## Effective colour boundary inside a neutral layer between stacked junctions

In a colour pixel with stacked junctions, the depth at which a photon is absorbed decides which junction receives its electron. A neutral p-type layer between two depletion regions blurs this assignment, because an electron generated there can diffuse to either side. For monochromatic light, the resulting split of the charge equals that of a sharp boundary at a definite depth in the layer. This depth follows from the layer thickness and the absorption coefficient.

### Premises and conventions

The depth $z$ is measured downward from the illuminated silicon surface at $z=0$. The neutral layer extends from $z_1$ to $z_2=z_1+h$. The depletion region of the upper junction ends at $z_1$, and that of the lower junction begins at $z_2$. The derivation uses these premises:

1. Light of one wavelength crosses the silicon once, downward, with absorption coefficient $a>0$. The photon flux just below the surface is $\Phi$ (photons per area and time), and each absorbed photon creates one electron–hole pair.
2. Illumination and geometry are uniform in the lateral directions, so the problem has one dimension, and the state is steady.
3. In the neutral layer the electrons move by diffusion with a constant coefficient $D$. No electric field acts on them, and they do not recombine.
4. Both depletion edges are fixed and collect every electron that reaches them. The light-induced excess electron density $n$ is taken as zero at $z_1$ and at $z_2$.

Inside the layer it is convenient to use the local depth $s=z-z_1$, with $0\le s\le h$. The photon flux that enters the layer is

$$\Phi_1=\Phi\,e^{-az_1},$$

and the generation rate per volume is the loss of photon flux per depth,

$$G(s)=a\,\Phi_1\,e^{-as}. \tag{1}$$

### Electron fluxes at the two edges

The downward electron flux is $-D\,n'(s)$, where the prime denotes $d/ds$. In the steady state and without recombination, its divergence equals the generation rate:

$$D\,n''(s)=-a\,\Phi_1\,e^{-as},\qquad n(0)=n(h)=0. \tag{2}$$

Let $J_\uparrow$ be the flux that leaves the layer upward through $s=0$, and $J_\downarrow$ the flux that leaves downward through $s=h$, both counted positive:

$$J_\uparrow=D\,n'(0),\qquad J_\downarrow=-D\,n'(h).$$

Integrating (2) from $0$ to $s$ gives

$$D\,n'(s)=J_\uparrow-\Phi_1\left(1-e^{-as}\right). \tag{3}$$

A second integration, from $0$ to $h$, makes the left side $D[n(h)-n(0)]=0$. Hence

$$0=J_\uparrow h-\Phi_1\left(h-\frac{1-e^{-ah}}{a}\right),$$

and division by $h$ yields

$$J_\uparrow=\Phi_1\left[1-\frac{1-e^{-ah}}{ah}\right]. \tag{4}$$

Setting $s=h$ in (3) gives the other flux:

$$J_\downarrow=\Phi_1\left(1-e^{-ah}\right)-J_\uparrow
=\Phi_1\left[\frac{1-e^{-ah}}{ah}-e^{-ah}\right]. \tag{5}$$

The sum $J_\uparrow+J_\downarrow=\Phi_1(1-e^{-ah})$ is the total generation in the layer, as conservation of electrons requires. The diffusion coefficient has cancelled from both fluxes. It sets the height of the density profile,

$$n(s)=\frac{\Phi_1}{aD}\left[1-e^{-as}-\frac{s}{h}\left(1-e^{-ah}\right)\right],$$

which satisfies the differential equation and both boundary conditions in (2).

### The equivalent sharp boundary

Consider now a reference model with a sharp boundary at local depth $s_b$. Every electron generated in the layer above the boundary goes to the upper junction, and every electron generated in the layer below it goes to the lower junction. The upward flux from the layer in this model is

$$\int_0^{s_b}G(s)\,ds=\Phi_1\left(1-e^{-as_b}\right). \tag{6}$$

This expression increases strictly with $s_b$, from zero at $s_b=0$ to the total generation at $s_b=h$. The average of $e^{-as}$ over the layer is $(1-e^{-ah})/(ah)$ and lies strictly between $e^{-ah}$ and 1, so (4) and (5) are both positive. One value of $s_b$ inside the layer therefore reproduces $J_\uparrow$. It reproduces $J_\downarrow$ as well, because both models have the same total.

Equating (4) and (6) gives

$$e^{-as_b}=\frac{1-e^{-ah}}{ah}. \tag{7}$$

Taking the logarithm and returning to the depth $z_b=z_1+s_b$, one obtains

$$\boxed{\,z_b=z_1-\frac1a\ln\!\left[\frac{1-e^{-ah}}{ah}\right]\,} \tag{8}$$

Written with the average, (7) reads

$$e^{-as_b}=\frac1h\int_0^h e^{-as}\,ds.$$

The effective boundary therefore lies at the depth where the local generation rate equals its average over the layer. The function $e^{-as}$ is strictly convex, so its average exceeds its value at the midpoint. Since the function decreases with depth, the boundary lies above the midpoint: $0<s_b<h/2$.

### What the boundary means for individual electrons

The equivalence concerns the total charge on each side. The fate of electrons from a given depth follows by multiplying $Dn''=-G$ by the weight

$$w(s)=1-\frac{s}{h}$$

and integrating over the layer. Integration by parts gives

$$\int_0^h w\,D\,n''\,ds=\big[w\,D\,n'\big]_0^h+\frac{D}{h}\int_0^h n'\,ds=-J_\uparrow .$$

Here $w(0)=1$ and $w(h)=0$ were used, and the last integral vanishes because $n(h)=n(0)$. Therefore

$$J_\uparrow=\int_0^h G(s)\left(1-\frac{s}{h}\right)ds. \tag{9}$$

The steps leading to (9) hold for any integrable generation profile, including one concentrated near a single depth. Thus $w(s)$ is the fraction of electrons generated at $s$ that leave through the upper edge, and $s/h$ is the fraction that leaves through the lower edge. The sharp boundary replaces this linear weight by a step.

Equality of (6) and (9) can be rearranged by moving the part of (9) with $s<s_b$ to the other side:

$$\int_0^{s_b}G(s)\,\frac{s}{h}\,ds=\int_{s_b}^{h}G(s)\left(1-\frac{s}{h}\right)ds\equiv X. \tag{10}$$

The left integral counts electrons generated above the boundary that are collected below. The right integral counts electrons generated below it that are collected above. These two cross-talk fluxes are equal, and their cancellation fixes the position of the boundary. With (1), the left integral evaluates to

$$X=\frac{\Phi_1}{ah}\left[1-(1+as_b)\,e^{-as_b}\right]. \tag{11}$$

### Expansion for weak absorption, with an error bound

The factor $e^{-ah/2}$ can be taken out of the argument of the logarithm:

$$\frac{1-e^{-ah}}{ah}=e^{-ah/2}\,\frac{\sinh(ah/2)}{ah/2}.$$

Equation (8) then becomes

$$z_b=z_1+\frac h2-\frac1a\ln\frac{\sinh y}{y},\qquad y=\frac{ah}{2}. \tag{12}$$

Euler's product for the hyperbolic sine gives

$$\ln\frac{\sinh y}{y}=\sum_{k=1}^{\infty}\ln\left(1+u_k\right),\qquad u_k=\frac{y^2}{k^2\pi^2}.$$

For $u>0$ one has $1-u<1/(1+u)<1$. Integration from zero to $u$ gives

$$u-\frac{u^2}{2}<\ln(1+u)<u.$$

Applying these inequalities to each term, and using $\sum_{k} k^{-2}=\pi^2/6$ and $\sum_{k} k^{-4}=\pi^4/90$, yields

$$\frac{y^2}{6}-\frac{y^4}{180}<\ln\frac{\sinh y}{y}<\frac{y^2}{6}.$$

Inserting $y=ah/2$ into (12) leads to

$$0<z_b-\left(z_1+\frac h2-\frac{ah^2}{24}\right)<\frac{a^3h^4}{2880}. \tag{13}$$

Thus, for small $ah$,

$$z_b\simeq z_1+\frac h2-\frac{ah^2}{24}, \tag{14}$$

and (13) bounds the error of this approximation for every $ah>0$.

### Dependence on the colour of the light

The wavelength enters (8) through $a$. With $x=ah$ and $v=s/h$, the relative position of the boundary is

$$\frac{s_b}{h}=-\ln\left\{\left[\int_0^1\left(e^{-v}\right)^{x}dv\right]^{1/x}\right\}.$$

The expression in braces is the power mean of order $x$ of the function $e^{-v}$. A power mean of a positive, non-constant continuous function increases strictly with its order. At fixed $h$, the boundary therefore moves upward as $a$ increases.

The two limits follow from the preceding formulas. For $x\to0$, (13) gives $s_b/h\to1/2$. For $x\to\infty$, (8) gives

$$\frac{s_b}{h}=\frac{\ln x-\ln(1-e^{-x})}{x}\to0,$$

so the relative position approaches the upper edge of the layer. Two wavelengths with different absorption coefficients have different effective boundaries in the same layer.

The plot below shows the relative boundary depth $s_b/h$ from (8) against $ah$, together with the weak-absorption approximation (14). Both curves start at the midpoint for small $ah$ and move toward the upper edge as absorption increases. The approximation falls linearly to that edge, whereas the exact curve flattens and remains inside the layer.

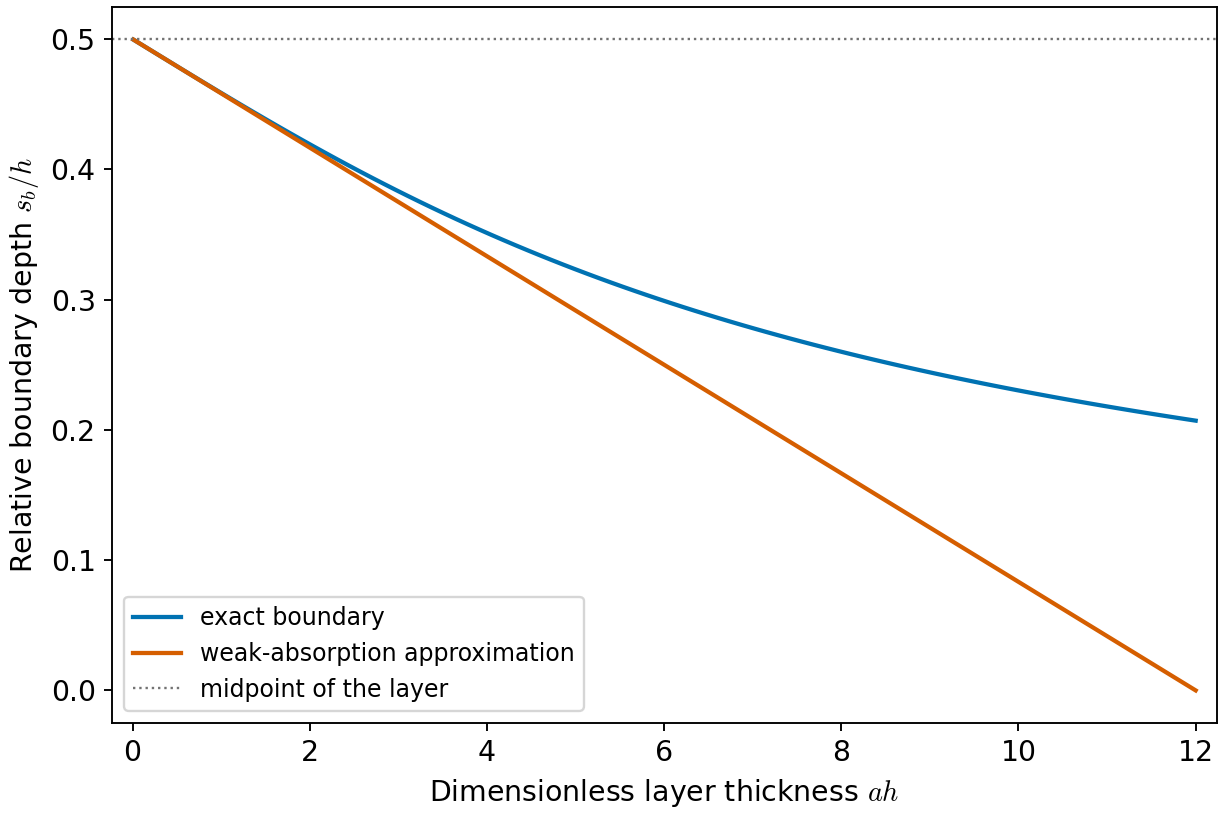

### Charge on the upper junction

One further premise extends the result from the layer to the complete upper signal: every pair generated between the surface and $z_1$ contributes one electron to the upper junction. The collected flux is then

$$\Phi\left(1-e^{-az_1}\right)+\Phi e^{-az_1}\left(1-e^{-as_b}\right)=\Phi\left(1-e^{-az_b}\right). \tag{15}$$

The upper signal thus equals the number of photons absorbed above $z_b$ per area and time.

### Numerical illustration

Take a neutral p-type silicon layer of thickness $h=$ 300 nm in a colour pixel illuminated at 450 nm. The photon energy $2\pi\hbar c/\lambda$, with $\lambda$ the vacuum wavelength and $c$ the vacuum speed of light, is 2.76 eV. It exceeds the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so pair generation across the gap is energetically allowed.

The model uses an assumed absorption coefficient $a=$ 2.5 × 10⁴ cm⁻¹ and an assumed upper edge at $z_1=$ 200 nm. The results below belong to this model.

The dimensionless thickness is $ah=$ 0.750. Equation (8) places the boundary 140.67 nm below the upper edge of the layer, at the depth $z_b=$ 340.67 nm. The midpoint of the layer lies 150 nm below the same edge, so the boundary is 9.33 nm above the midpoint.

The approximation (14) gives 140.62 nm for the distance from the upper edge. It differs from the value of (8) by 0.0436 nm, which is below the bound of 0.0439 nm from (13).

Of the electrons generated in the layer, 56.2 % reach the upper junction and 43.8 % reach the lower one. By (11), the cross-talk across the effective boundary amounts to 12.4 % of the layer's electrons in each direction.

With the complete-collection premise of (15), the electron flux into the upper junction is 57.3 % of the photon flux $\Phi$. A boundary placed at the midpoint would give 58.3 %, an overestimate of 0.98 percentage points.